Ionising radiation leaves charge in the oxide of a transistor, and charge in the oxide moves the threshold voltage. Many people therefore expect a device whose threshold has not moved to be free of new charge. Here is a test of that expectation: the transfer curve of an n-channel silicon transistor with a 20 nm oxide, calculated from a simple electrostatic model before and after damage. The two kinds of damage were chosen to balance at threshold.

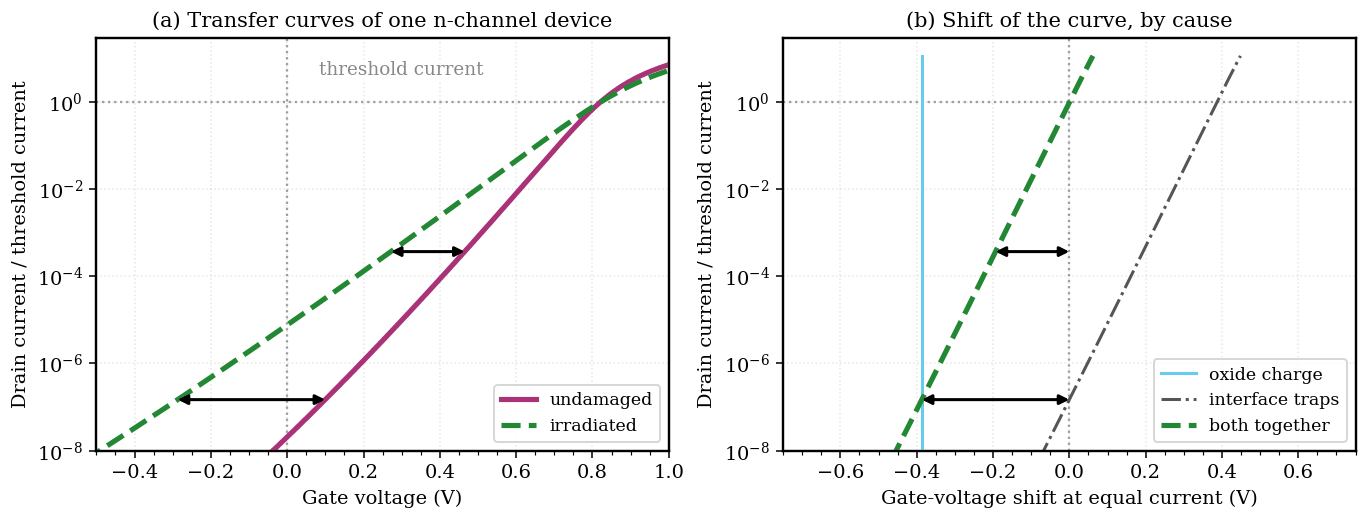

**Step 1. Find where the curves meet.**
In panel (a), follow the dotted horizontal line, which marks the threshold current, to the solid and dashed curves. Read the gate voltage there. One number serves for both devices, and someone who records only the threshold voltage would report no change. Now let your eye slide down the curves. They separate steadily, so the irradiated curve has turned about its threshold point.

**Step 2. Measure sideways.**
The black arrows are horizontal for a reason. With a small drain voltage and unchanged mobility, equal current means equal band bending in the silicon. The silicon is then in the same state at both ends of an arrow, and the difference in gate voltage comes from the added charge alone.

The lower arrow runs from about −0.29 V to 0.10 V, a length of 0.39 V. Panel (b) plots such lengths, with a minus sign when the irradiated curve lies to the left. Find the same arrow there, at the same height. Its left end touches two lines at once: the green total and the light blue oxide part. At this current, the oxide charge accounts for the whole shift.

**Step 3. Turn the length into charge.**
A shift $\Delta V$ corresponds to a number of elementary charges per area

$$N=\frac{C_{ox}\,|\Delta V|}{q},$$

where $C_{ox}=1.727\times10^{-7}$ F/cm² is the oxide capacitance per area and $q=1.602\times10^{-19}$ C is the elementary charge. With 0.39 V this gives $N\approx4.2\times10^{11}$ cm⁻², counted as if all of it sat next to the silicon. The charge is positive: holes trapped in the oxide, which help the gate to attract electrons.

**Step 4. Ask each line why it has its slope.**
The light blue line is vertical because trapped holes stay put, whatever the current.

The grey line leans because interface traps exchange electrons with the silicon. It passes through zero at the lower arrow, where the Fermi level at the surface lies at midgap and the traps, in this model, are neutral. Higher up the curve, more traps hold an extra electron. Their negative charge has to be offset by a higher gate voltage.

Now read the grey line where it crosses the threshold current, and compare its distance from zero with that of the blue line. This comparison is what the threshold voltage concealed: it records the *sum* of two charges, and a sum of zero does not require two zeros. By the calculation in step 3, the traps must hold about $4.2\times10^{11}$ electrons per cm² at that point.

The balance belongs to one current only. Above the dotted line the green total in panel (b) is positive, and in panel (a) the irradiated curve has passed to the right of the other. Had "threshold" been defined at a larger current, the same device would have shown an upward shift.

**Step 5. Use the slope as a second witness.**
Between $10^{-6}$ and $10^{-2}$, the undamaged curve goes from about 0.19 V to 0.61 V. That is 0.42 V for four decades, or about 0.105 V per decade. Do the same for the dashed curve. You should find that it needs roughly half as much voltage again per decade.

Fixed, evenly spread oxide charge cannot do this; it slides the curve sideways without tilting it. The tilt therefore reveals the traps. In a measured curve, oxide charge spread unevenly across the channel can also stretch the slope, so a tilt is evidence of damage before it is proof of its kind.

The tilt has a practical price. Go to the dotted vertical line at zero gate voltage in panel (a) and count the decades between the curves. Each decade is a factor of ten in the current that flows through a transistor meant to be off.

**Step 6. Predict a curve that isn't drawn.**
Suppose that gentle heating neutralises half of the trapped holes and leaves the interface traps alone. What happens to the threshold?

Work in panel (b). The blue line moves halfway towards zero, a step of 0.19 V to the right. The grey line stays. The green total must move right by the same 0.19 V, so its zero crossing slides down from the threshold current to the height of the *upper* arrow. That is where the before and after curves would now meet.

At the threshold current, the shift is now +0.19 V. Half of the oxide charge has been repaired, and only now does the threshold voltage report any damage.